Dear colleague,

When you hold a sealed package in a pressurised tracer gas, take it out and measure the tracer that comes back, the leak acts three times. It sets how much tracer enters, how much is lost while the package waits, and how fast the remainder flows into your detector. The Howl–Mann equation combines these three steps into one relation between your reading and the standard air rate of the leak. I derive it here from kinetic theory, then work out what a reading tells you about the leak, and finish with numbers for a laser-diode package.

## Premises and conventions

The package encloses a cavity of free volume $V$, connected to the outside by a leak. I measure an amount of gas by the product of its pressure and volume, and a flow by its throughput

$$Q = k_B T\,\dot N ,$$

where $\dot N$ is the net number of molecules passing per unit time, $T$ is the temperature and $k_B$ is Boltzmann's constant. All pressures are absolute, and each is the partial pressure of the species under discussion. The premises are these.

1. **Gas.** The gases are ideal, and they share one constant temperature $T$ with the package. The volume $V$ is fixed. Inside the cavity, and likewise outside it, each species is uniform and has the Maxwell distribution of a gas at rest, up to the mouth of the leak.

2. **Leak.** The leak consists of one or more passages of fixed shape, and it is molecular: molecules cross it without colliding with one another, at every pressure that occurs in the test or in the definition of the leak rate. A molecule that strikes a passage wall leaves it according to the cosine law, whatever its species and its direction of arrival.

3. **No storage.** The passages hold no gas of their own, so the flow through them follows the pressures at their ends without delay. No tracer is adsorbed on, dissolved in or transmitted through the solid parts of the package.

4. **Cycle.** The cavity contains no tracer at time $t=0$. The tracer pressure outside is $P_E$ from $t=0$ to $t=t_1$, and zero afterwards.

5. **Reading.** At the time $t_1+t_2$, after a wait $t_2$, the detector collects all the tracer that leaves the package. The reading $R$ is that throughput, referred to the temperature $T$.

The size of the leak is expressed by its **standard air rate** $L$. This is the throughput of air at temperature $T$ when one end of the leak is held at the reference pressure $P_0$ and the other end is under vacuum. In this definition air counts as a single gas of molecular mass $M_{\rm air}$. The molecular mass of the tracer is $M_{\rm tr}$.

## The flow of one species through the leak

The rate $L$ refers to air at $P_0$, whereas the test uses another gas at other pressures. We therefore need to know how the flow depends on pressure and on molecular mass.

Take a species of mass $m$, with number density $n=p/k_BT$ in front of one mouth of the leak. Molecules of speed $v$ that move at an angle $\theta$ to the normal of the mouth reach unit area in unit time from a volume $v\cos\theta$. Weighting this volume with the Maxwell distribution of premise 1, and writing the element of velocity space as $v^2\,dv\,d\Omega$, gives the arriving flux

$$d\Gamma = n\left(\frac{m}{2\pi k_BT}\right)^{3/2} v^3\, e^{-mv^2/2k_BT}\,dv\;\cos\theta\,d\Omega . \tag{1}$$

The integral of $\cos\theta$ over the hemisphere of directions is $\pi$. The integral of $v^3e^{-mv^2/2k_BT}$ over all speeds is $2(k_BT/m)^2$. Their product with the prefactor is

$$\Gamma = n\sqrt{\frac{k_BT}{2\pi m}}, \qquad\text{so that}\qquad k_BT\,\Gamma = p\sqrt{\frac{k_BT}{2\pi m}} . \tag{2}$$

Of the molecules that enter the mouth, a fraction $w$ emerges at the other end, and the rest return. To see what $w$ depends on, notice that (1) is a function of speed multiplied by a function of direction. The entering molecules thus have a cosine distribution of directions, whatever their mass. By premise 2 they then fly in straight lines from wall to wall, and each new direction is again drawn from the cosine law. The probability of a given path contains neither the speed at which it is travelled nor the presence of other molecules. It follows that $w$ is fixed by the shape of the passage and is independent of mass and pressure.

Let the outer mouth have area $A_o$ and transmission probability $w_o$, and the inner mouth $A_i$ and $w_i$. Since molecules do not meet in the passage, the inward and outward streams are independent and can be subtracted. With pressure $p_o$ outside and $p$ inside, the net inward throughput is

$$Q=\sqrt{\frac{k_BT}{2\pi m}}\;\bigl(A_o w_o\,p_o-A_i w_i\,p\bigr). \tag{3}$$

When $p=p_o$, the two sides have the same temperature and pressure and are in equilibrium, so the second law of thermodynamics requires $Q=0$. Hence $A_ow_o=A_iw_i$. Neither product depends on pressure, so this equality holds for unequal pressures as well. Call the common value $S$, the effective area of the leak. For several passages the flows add, and $S$ is the sum of their effective areas. Equation (3) becomes

$$Q=C\,(p_o-p),\qquad C=S\sqrt{\frac{k_BT}{2\pi m}} . \tag{4}$$

Three properties of the conductance $C$ carry the rest of the argument. It is independent of pressure, so the flow is linear in the pressure difference. It is the same in both directions, even for a passage that tapers, so one constant describes both filling and emptying. Finally, each species responds to its own partial pressures. The gas sealed into the cavity at manufacture therefore has no effect on the tracer flow, and it makes no difference whether the package waits in tracer-free air or under vacuum.

## From the air rate to the tracer conductance

Apply (4) to the situation that defines $L$, with air at $P_0$ on one side and vacuum on the other:

$$L=C_{\rm air}P_0=S\,P_0\sqrt{\frac{k_BT}{2\pi M_{\rm air}}} . \tag{5}$$

The tracer sees the same effective area at the same temperature. Dividing its conductance by that of air cancels $S$ and $T$ and leaves the square root of the mass ratio. From here on $C$ denotes the conductance for the tracer:

$$C=g\,\frac{L}{P_0},\qquad g=\sqrt{\frac{M_{\rm air}}{M_{\rm tr}}} . \tag{6}$$

A tracer lighter than air has $g>1$ and passes more readily. The shape of the leak has now been absorbed into $L$, and you need no further knowledge of it.

## Filling and emptying the cavity

By premise 3, each tracer molecule that crosses the leak joins the gas in the cavity or is taken from it. The cavity holds $N=pV/k_BT$ tracer molecules. With $V$ and $T$ constant, the net inward throughput is $k_BT\,\dot N=V\,dp/dt$. Equating this with (4) gives

$$V\frac{dp}{dt}=C\,(p_o-p). \tag{7}$$

The equation contains one time constant,

$$\tau=\frac{V}{C}=\frac{VP_0}{gL}. \tag{8}$$

Divide (7) by $V$, bring the term in $p$ to the left and multiply by $e^{t/\tau}$. The left side is then a total derivative:

$$\frac{d}{dt}\left(p\,e^{t/\tau}\right)=\frac{p_o(t)}{\tau}\,e^{t/\tau}.$$

Integrating from the tracer-free start of premise 4, we obtain

$$p(t)=\frac{1}{\tau}\int_0^{t}p_o(t')\,e^{-(t-t')/\tau}\,dt' . \tag{9}$$

**Under pressure.** Up to the time $t_1$ the outside pressure is the constant $P_E$, which comes out of the integral. At the end of this stage the tracer pressure in the cavity is

$$p_1=p(t_1)=P_E\left(1-e^{-t_1/\tau}\right). \tag{10}$$

**During the wait.** After $t_1$ the integrand of (9) vanishes, so the upper limit stays at $t_1$. At the time $t_1+t_2$ the exponential in the integrand splits into $e^{-t_2/\tau}$ times the exponential that gave (10). The pressure at the moment of measurement is therefore

$$p_2=p(t_1+t_2)=p_1\,e^{-t_2/\tau}. \tag{11}$$

**At the detector.** The outside tracer pressure is zero, so by (4) the outward throughput is $Cp_2$. By premise 5 this is the reading:

$$R=C\,P_E\left(1-e^{-t_1/\tau}\right)e^{-t_2/\tau}. \tag{12}$$

## The Howl–Mann equation

Inserting $C$ from (6) and $\tau$ from (8) into (12) gives the result:

$$\boxed{\,R=\frac{P_E}{P_0}\,L\,g\left[1-\exp\!\left(-\frac{L\,g\,t_1}{VP_0}\right)\right]\exp\!\left(-\frac{L\,g\,t_2}{VP_0}\right)} \tag{13}$$

It holds under premises 1 to 5, for any values of $t_1/\tau$ and $t_2/\tau$. The factor in front of the bracket is the tracer throughput that the leak would deliver from a cavity filled to $P_E$. The bracket is the fraction of $P_E$ reached during pressurisation. The last exponential is the fraction of that tracer still inside after the wait. Since $L$ is a pressure times a volume divided by a time, both exponents are pure numbers and $R$ has the unit of $L$.

We can check the result against conservation of the tracer. During pressurisation the inward throughput is $C(P_E-p)=CP_E\,e^{-t/\tau}$. Integrating it over that stage, and integrating (12) over all waiting times, gives with $C\tau=V$

$$\int_0^{t_1}CP_E\,e^{-t/\tau}\,dt=VP_E\left(1-e^{-t_1/\tau}\right)=\int_0^\infty R\,dt_2 . \tag{14}$$

The amount that enters equals the amount that eventually leaves, and both equal $Vp_1$.

## What a reading says about the leak

You measure $R$ and want $L$, so (13) has to be inverted. Introduce a scaled leak rate $x$ and the ratio $r$ of the two times,

$$x=\frac{t_1}{\tau}=\frac{g\,t_1}{VP_0}\,L,\qquad r=\frac{t_2}{t_1}.$$

Then $C=Vx/t_1$, and (12) takes the form

$$R=\frac{P_EV}{t_1}\,F(x),\qquad F(x)=x\left(1-e^{-x}\right)e^{-rx}. \tag{15}$$

For a given package and schedule, $x$ is proportional to $L$, so the dependence of the reading on the leak is that of $F$ on $x$.

### Small leaks

Because $1-e^{-x}=x\int_0^1e^{-ux}\,du$, we can write

$$F(x)=x^2\int_0^1e^{-(r+u)x}\,du .$$

For $y\ge0$ the exponential obeys $1-y\le e^{-y}\le1$. Apply this with $y=(r+u)x$ and integrate over $u$. The integral then lies between $1-(r+\tfrac12)x$ and $1$, which in the original variables reads

$$1-\frac{t_2+t_1/2}{\tau}\;\le\;\frac{R}{R_q}\;\le\;1,\qquad R_q=\frac{P_E\,g^2L^2\,t_1}{VP_0^2}. \tag{16}$$

When $\tau$ is long compared with $t_2+t_1/2$, the reading thus approaches $R_q$, with a relative shortfall no greater than $(t_2+t_1/2)/\tau$. It is quadratic in $L$, since the leak limits the entry of the tracer once and its exit once more. It is also inversely proportional to $V$, since the same admitted amount produces a lower pressure in a larger cavity. Solving the upper inequality of (16) for $L$ gives

$$L\;\ge\;L_q=\frac{P_0}{g}\sqrt{\frac{R\,V}{P_E\,t_1}} . \tag{17}$$

This is a lower bound for a molecular leak of any size, and $L/L_q$ tends to $1$ in the limit of small leaks.

### The maximum of the signal

Now let the wait be finite, $r>0$. From $\ln F=\ln x+\ln(1-e^{-x})-rx$, the logarithmic slope of the reading is

$$s(x)=\frac{d\ln R}{d\ln L}=1+\frac{x}{e^x-1}-rx . \tag{18}$$

The middle term is the reciprocal of $\int_0^1e^{ux}\,du$, an integral that increases from $1$ without bound as $x$ grows. That term therefore falls steadily from $1$ towards $0$. The last term falls as well, so $s$ decreases strictly from $2$ to $-\infty$ and passes through zero once, at a point $x_*$. The reading rises with $L$ below this point and falls above it.

Setting $s=0$ shows that $rx_*$ equals $1$ plus the middle term, so that $1<rx_*<2$. The leak $L_*$ that gives the strongest signal is thus confined to the interval

$$\frac{VP_0}{g\,t_2}<L_*<\frac{2VP_0}{g\,t_2}. \tag{19}$$

The height of the maximum is bounded too. We have $F<xe^{-rx}$, and the right side is greatest at $x=1/r$, where it equals $1/(er)$ with $e$ the base of natural logarithms. By (15),

$$R_{\max}<\frac{P_EV}{e\,t_2}. \tag{20}$$

No extension of the pressurisation time can raise the signal above this ceiling, which is set by the pressure, the volume and the wait.

### Two leaks for one reading

The function $F$ tends to zero at both ends of its range: as $x\to0$ because $F\le x^2$, and as $x\to\infty$ because $F<xe^{-rx}$. It is continuous and has a single maximum between. Each positive reading below $R_{\max}$ therefore corresponds to two leak rates, one on either side of $L_*$. The larger leak has the shorter $\tau$, so by (10) it admits more tracer than the smaller one, and by (11) it loses a larger share of that tracer during the wait.

Suppose you reject packages whose reading exceeds a threshold below $R_{\max}$, and let $L_-<L_+$ be the two solutions of (13) at that threshold. You then reject the leaks in the interval $L_-<L<L_+$. A package that passes has either $L<L_-$ or $L>L_+$. Since (13) decreases with $t_2$ at each value of $L$, a longer wait narrows the rejected interval from both ends.

A second reading separates the two solutions. If $R'$ is taken a time $\Delta$ after $R$, equation (12) gives $R'/R=e^{-\Delta/\tau}$. Taking the logarithm and using (8),

$$L=\frac{VP_0}{g\,\Delta}\,\ln\frac{R}{R'} . \tag{21}$$

This relation assigns a single leak rate to each ratio of readings, and it contains neither $P_E$ nor $t_1$.

## A laser-diode package tested with helium

Take a metal laser-diode package with a free volume of 1 mL. It is held in helium at $P_E$ = 400 kPa for $t_1$ = 7200 s and is measured after a wait of $t_2$ = 1800 s. A second reading follows $\Delta$ = 300 s later. The reference pressure is $P_0$ = 101.325 kPa. The masses are 4.003 amu for helium and 28.96 amu for air, which give $g$ = 2.69.

I model the package as a cavity that obeys premises 1 to 5, and give it an assumed molecular leak of $L$ = 1.0 × 10⁻⁸ Pa m³/s. All the results below belong to this model, including those for the larger leaks, which I also assume to be molecular.

By (8) the time constant is 3.77 × 10⁶ s, more than a hundred times the whole test. By (10) the helium pressure in the cavity reaches 764 Pa, and by (11) a share of 0.0478 % of this helium is lost during the wait. Equation (13) gives the reading

$R$ = 2.03 × 10⁻¹⁰ Pa m³/s.

The reading is smaller than the standard air rate by a factor of 49.3, although helium passes through the leak more readily than air, because the cavity has been filled to a small fraction of $P_0$. It falls short of the quadratic value $R_q$ by 0.1432 %, within the bound of 0.1433 % set by (16). Inverting the reading with (17) returns $L_q/L$ = 0.9993.

For this schedule $r$ = 0.25, and the slope (18) vanishes at $x_*$ = 4.25. The maximum signal there is 8.04 × 10⁻⁵ Pa m³/s, below the ceiling of 8.18 × 10⁻⁵ Pa m³/s from (20). Solving (15) beyond the maximum for the reading found above gives the second solution, $x$ = 66.9. The table compares the three leaks.

| Quantity | Assumed leak | Strongest signal | Second solution |
|---|---|---|---|
| $L$ (Pa m³/s) | 10⁻⁸ | 2.22 × 10⁻⁵ | 3.50 × 10⁻⁴ |
| $\tau$ (s) | 3.77 × 10⁶ | 1700 | 108 |
| $p_1$, after pressurisation (Pa) | 764 | 3.94 × 10⁵ | 4.00 × 10⁵ |
| $p_2$, at the reading (Pa) | 763 | 1.36 × 10⁵ | 0.0218 |
| $R$ (Pa m³/s) | 2.03 × 10⁻¹⁰ | 8.04 × 10⁻⁵ | 2.03 × 10⁻¹⁰ |
| Slope $s$ | 2.00 | 0 | −15.7 |
| $R'/R$ | 0.99992 | 0.838 | 0.0616 |

The leaks in the first and last columns differ by a factor of 3.50 × 10⁴, yet they give you the same first reading. The second reading tells them apart: after a further 300 s the signal of the small leak has dropped by 0.0080 %, and that of the large leak by 93.8 %.

Compared with the quadratic value $R_q$, the full reading (13) is almost the same for small leaks, but it falls behind as $L$ grows, peaks at $L_*$ = 2.22 × 10⁻⁵ Pa m³/s and then drops steeply. Both are plotted against $L$ for this package in helium, with $V$ = 1 mL, $P_E$ = 400 kPa, $t_1$ = 7200 s and $t_2$ = 1800 s held fixed. The horizontal line marks the reading of the assumed leak, and you can see it meet the full curve twice, at that leak and again at the second solution, $L$ = 3.50 × 10⁻⁴ Pa m³/s.

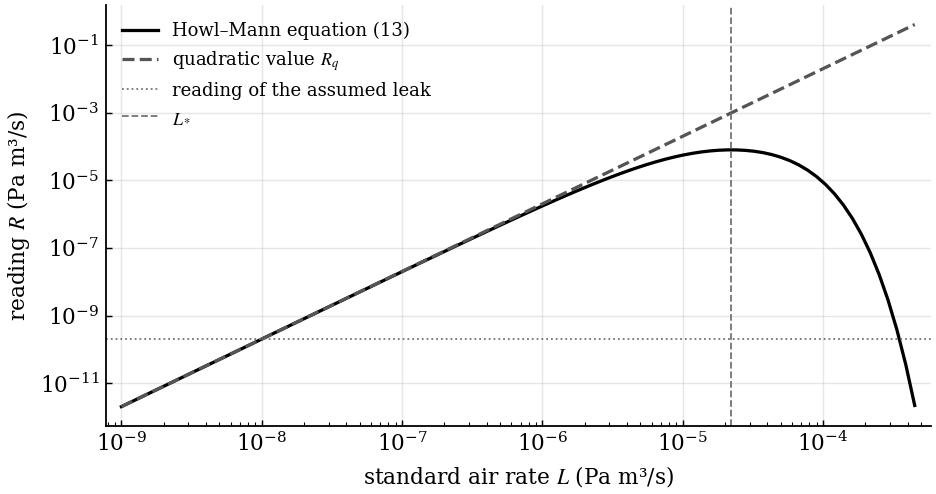

Yours sincerely